# Appendix: Saturated gain of a travelling-wave amplifier from two levels and one mode

## Premises

A single guided mode carries the power $P(z)$ at frequency $\nu$ in the direction $+z$ through an amplifier of length $L$. The amplifier is a model of a slab-coupled InGaAsP waveguide: a thin active layer of width $w$ and thickness $d$ lies in the wing of a large mode, so that the confinement factor $\Gamma$ is below 1 percent. Here $\Gamma$ is defined as the ratio of modal gain to material gain, and all gain coefficients refer to power.

The active layer is represented by identical two-level emitters of total density $n_t$, with densities $n_1$ in the lower and $n_2$ in the upper level. The following premises define the model.

- The levels have equal degeneracy, so absorption and stimulated emission share one cross-section $\sigma$ at the signal frequency.
- An incoherent pump lifts emitters from the lower to the upper level at the rate $R$ per lower-level emitter, uniformly along the guide.
- Upper-level emitters return to the lower level with lifetime $T_1$ when no signal is present.
- The signal is continuous, and the populations are in steady state. They are uniform over the active cross-section $wd$.
- There is no internal loss and no facet reflection, and spontaneously emitted light is not counted in $P$.

The material gain is $\sigma(n_2-n_1)$, so the power grows as

$$\frac{dP}{dz}=\Gamma\sigma(n_2-n_1)P .$$

Each net stimulated emission adds one photon to the mode. If $F$ is the photon flux density acting on the emitters, photon conservation requires $h\nu\,wd\,\sigma F(n_2-n_1)=\Gamma\sigma(n_2-n_1)P$, and therefore

$$F=\frac{\Gamma P}{h\nu\,wd}.$$

## Saturation of the two levels

The upper-level density obeys

$$\frac{dn_2}{dt}=Rn_1-\frac{n_2}{T_1}-\sigma F(n_2-n_1),\qquad n_1+n_2=n_t .$$

Let $D=n_2-n_1$ and $r=RT_1$. With $n_2=(n_t+D)/2$ and $n_1=(n_t-D)/2$, the steady state reads

$$n_t(r-1)=D\,(r+1+2\sigma FT_1).$$

Its solution is

$$D=\frac{D_0}{1+P/P_{sat}},\qquad D_0=n_t\,\frac{r-1}{r+1},\qquad P_{sat}=\frac{h\nu\,wd\,(1+r)}{2\Gamma\sigma T_1}.$$

The factor 2 in the denominator of $P_{sat}$ arises because one stimulated emission lowers $n_2$ by one and raises $n_1$ by one, which changes $D$ by two.

Insertion into the growth law gives

$$\frac{dP}{dz}=\frac{g_0P}{1+P/P_{sat}},\qquad g_0=\Gamma\sigma n_t\,\frac{r-1}{r+1}.$$

Amplification requires $g_0>0$, hence $r>1$, which is assumed from here on.

## Closed form of the gain

Let $p=P/P_{sat}$, $x=P_{in}/P_{sat}$ and $G=P_{out}/P_{in}$. Separation of variables yields

$$\int_x^{Gx}\frac{1+p}{p}\,dp=\ln G+(G-1)x=g_0L .$$

With $G_0=e^{g_0L}$ this is the saturated-gain equation

$$G=G_0\,e^{-(G-1)P_{in}/P_{sat}} .$$

The left side of $\ln G+(G-1)x=\ln G_0$ increases with $G$, so there is one solution for each $x>0$. A value $G\le1$ would make the left side zero or negative, while $\ln G_0>0$; hence $G>1$. Then $(G-1)x>0$ gives $G<G_0$. Because $(G-1)x$ vanishes for $x\to0$, $G_0$ is the small-signal gain.

Multiplying the gain equation by $x\,e^{Gx}$ turns it into $Gx\,e^{Gx}=G_0x\,e^{x}$. The principal branch $W$ of the Lambert function, defined by $W(y)e^{W(y)}=y$, solves it:

$$G=\frac{W(G_0x\,e^{x})}{x},\qquad P_{out}=P_{sat}\,W(G_0x\,e^{x}).$$

Differentiation of the gain equation with respect to $x$ gives

$$\frac{dG}{dx}=-\frac{G(G-1)}{1+Gx}<0 ,$$

so the gain falls steadily with input power and passes each value between $G_0$ and 1 once.

## Output power at half gain

The output saturation power $P_{3dB}$ is defined as the output power at which $G=G_0/2$. Since $G>1$, this point exists for $G_0>2$. The gain equation then reduces to $(G_0/2-1)x=\ln2$, which gives

$$P_{in,3dB}=\frac{2\ln2}{G_0-2}\,P_{sat},\qquad P_{3dB}=\frac{G_0\ln2}{G_0-2}\,P_{sat}.$$

For $G_0\to\infty$ the output value tends to $P_{sat}\ln2$.

The power added by the emitters has a simpler form. The gain equation can be written as

$$P_{out}-P_{in}=P_{sat}\ln\frac{G_0}{G},$$

so at half gain the added power is $P_{sat}\ln2$ for every $G_0>2$. The excess of $P_{3dB}$ over its limit is the input power itself, and the relative excess is $2/(G_0-2)$.

The local gain coefficient $g_0/(1+P/P_{sat})$ is halved at $P=P_{sat}$, whereas the gain of the whole amplifier is halved at $P_{out}=P_{3dB}$. The second power is the smaller one if $G_0\ln2<G_0-2$, that is, for $G_0>2/(1-\ln2)=$ 6.52.

## Numbers

The signal has a vacuum wavelength of 1550 nm. The active layer is 5000 nm wide and 40 nm thick, and the guide is 1 cm long. The assumed model parameters are

- confinement factor $\Gamma=$ 0.5 percent,
- cross-section $\sigma=$ 2.5 × 10⁻¹⁶ cm²,
- emitter density $n_t=$ 8 × 10¹⁸ cm⁻³,
- lifetime $T_1=$ 4 ns,
- pump parameter $r=$ 3.

The numerical results below belong to this model and are not material data for InGaAsP.

Without a signal, the fraction $r/(1+r)=$ 0.750 of the emitters is in the upper level. The unsaturated modal gain coefficient is $g_0=$ 5 cm⁻¹, and the small-signal gain is $G_0=$ 148, or 21.7 dB. The saturation power is $P_{sat}=$ 103 mW.

The closed form gives the following operating points.

| $P_{in}$ (mW) | $G$ | $G$ (dB) | $P_{out}$ (mW) | $P_{out}-P_{in}$ (mW) |
|---|---|---|---|---|
| 0.100 | 131 | 21.2 | 13.1 | 13.0 |
| 1 | 73.3 | 18.7 | 73.3 | 72.3 |
| 10 | 21.0 | 13.2 | 210 | 200 |
| 100 | 4.57 | 6.6 | 457 | 357 |

Half gain is reached at an input of 0.971 mW and an output of $P_{3dB}=$ 72.0 mW. The limiting expression $P_{sat}\ln2$ gives 71.1 mW, so the relative excess for this $G_0$ is 1.37 percent.

The two-level populations show where the saturation occurs. At half gain, the upper-level fraction $(1+D/n_t)/2$ is 0.748 at the input facet and 0.647 at the output facet. The inversion is therefore depleted more strongly at the output end, where the power is larger.

## Comparison with the general carrier model

The general statement replaces the emitters by a carrier density $N$ with a material gain $a(N-N_0)$. Here $a$ is the differential gain, $N_0$ the transparency density, $\tau$ the carrier lifetime and $\Lambda$ the pump rate per volume. With constant $a$, $N_0$, $\tau$ and $\Lambda$ along the guide, and with the same premises for the mode, the carrier balance is

$$\frac{dN}{dt}=\Lambda-\frac{N}{\tau}-\frac{\Gamma P}{h\nu\,wd}\,a(N-N_0).$$

In steady state,

$$N-N_0=\frac{\Lambda\tau-N_0}{1+P/P_{sat}},\qquad P_{sat}=\frac{h\nu\,wd}{\Gamma a\tau},\qquad g_0=\Gamma a(\Lambda\tau-N_0).$$

The growth law for $P$ has the same form as before, so the gain equation and the expression for $P_{3dB}$ follow by the same integration.

In the two-level model, $n_1=n_t-n_2$ gives $dn_2/dt=Rn_t-n_2(R+1/T_1)-\sigma F(2n_2-n_t)$. With $N=n_2$, this equation agrees with the carrier balance term by term:

| General quantity | Two-level expression | Value |
|---|---|---|
| $\Lambda$ | $Rn_t$ | 6.00 × 10²⁷ cm⁻³ s⁻¹ |
| $\tau$ | $T_1/(1+r)$ | 1 ns |
| $a$ | $2\sigma$ | 5.00 × 10⁻¹⁶ cm² |
| $N_0$ | $n_t/2$ | 4.00 × 10¹⁸ cm⁻³ |

As a numerical comparison, the implicit gain equation is solved by root finding with the values in the last column. At an input of 1 mW this gives $G=$ 73.3109, and the Lambert form of the two-level model gives $G=$ 73.3109.

The two descriptions differ in how their parameters respond to the pump. In the carrier model with constant $\tau$, a change of $\Lambda$ alters $g_0$ and leaves $P_{sat}$ unchanged. In the two-level model the pump also empties the lower level and thereby shortens $\tau$, so $P_{sat}$ grows in proportion to $1+r$. At a fixed pump, the gain equation has the same form in both.

## Effect of low confinement

The product of gain coefficient and saturation power is

$$g_0P_{sat}=h\nu\,wd\,\frac{n_t}{2}\left(R-\frac1{T_1}\right),$$

in which both $\Gamma$ and $\sigma$ cancel. For fixed $w$, $d$, emitters and pump, a smaller $\Gamma$ raises $P_{sat}$ as $1/\Gamma$ and lowers $g_0$ in proportion to $\Gamma$. The length needed for a given $G_0$ is $L=\ln G_0/g_0$, so it also grows as $1/\Gamma$.

A comparison guide with an assumed confinement factor of 5 percent and the same active cross-section, emitters and pump reaches the same $G_0$ in 0.100 cm. Its saturation power is 10.3 mW and its half-gain output power 7.20 mW, against 72.0 mW for the guide with $\Gamma=$ 0.5 percent. Because $P_{3dB}/P_{sat}$ depends on $G_0$ alone, the ratio of the two output powers equals the inverse ratio of the confinement factors.

Output power $P_{out}$ is the variable against which the gain of the two guides is plotted, with the active cross-section, the emitters, $r=$ 3 and $G_0=$ 148 held fixed; the guide lengths are 1 cm for $\Gamma=$ 0.5 percent and 0.100 cm for $\Gamma=$ 5 percent. On the logarithmic power axis the two curves have the same shape, and the one for the smaller $\Gamma$ is shifted to higher output power by a factor of 10. Each curve crosses the half-gain line at its marked $P_{3dB}$.

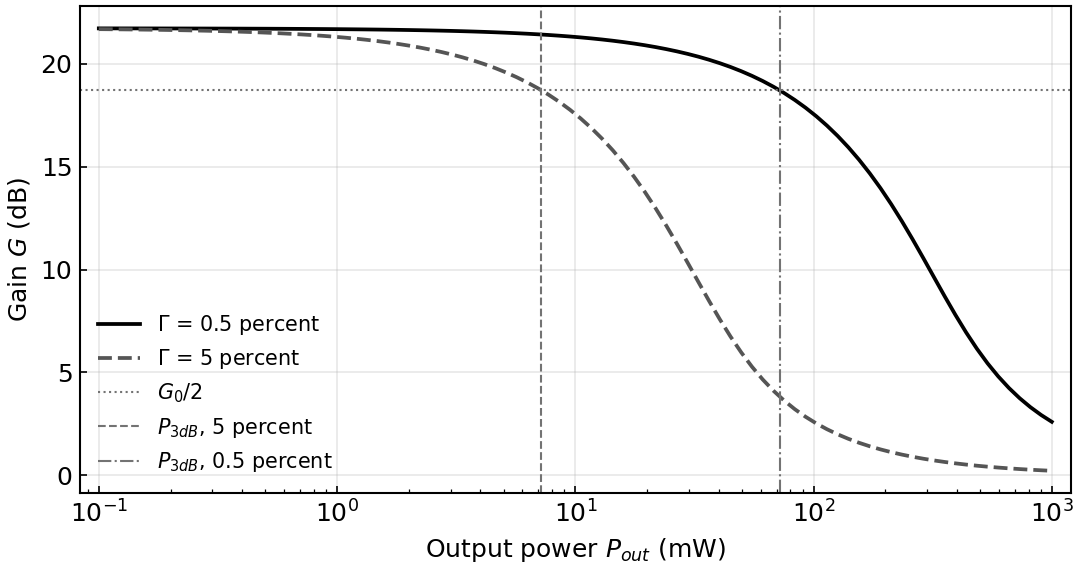

The same product limits the power that the signal can extract. From $(G-1)x<\ln G_0$ it follows that $G\to1$ for $x\to\infty$, and the added power tends to

$$P_{sat}\ln G_0=g_0P_{sat}L .$$

In this limit $D\to0$: half of the emitters are in each level, and the signal receives the pump rate into the upper level minus the spontaneous return rate. For the guide with $\Gamma=$ 0.5 percent the limit is 513 mW. At half gain, the fraction $\ln2/\ln G_0=$ 0.139 of this power is extracted.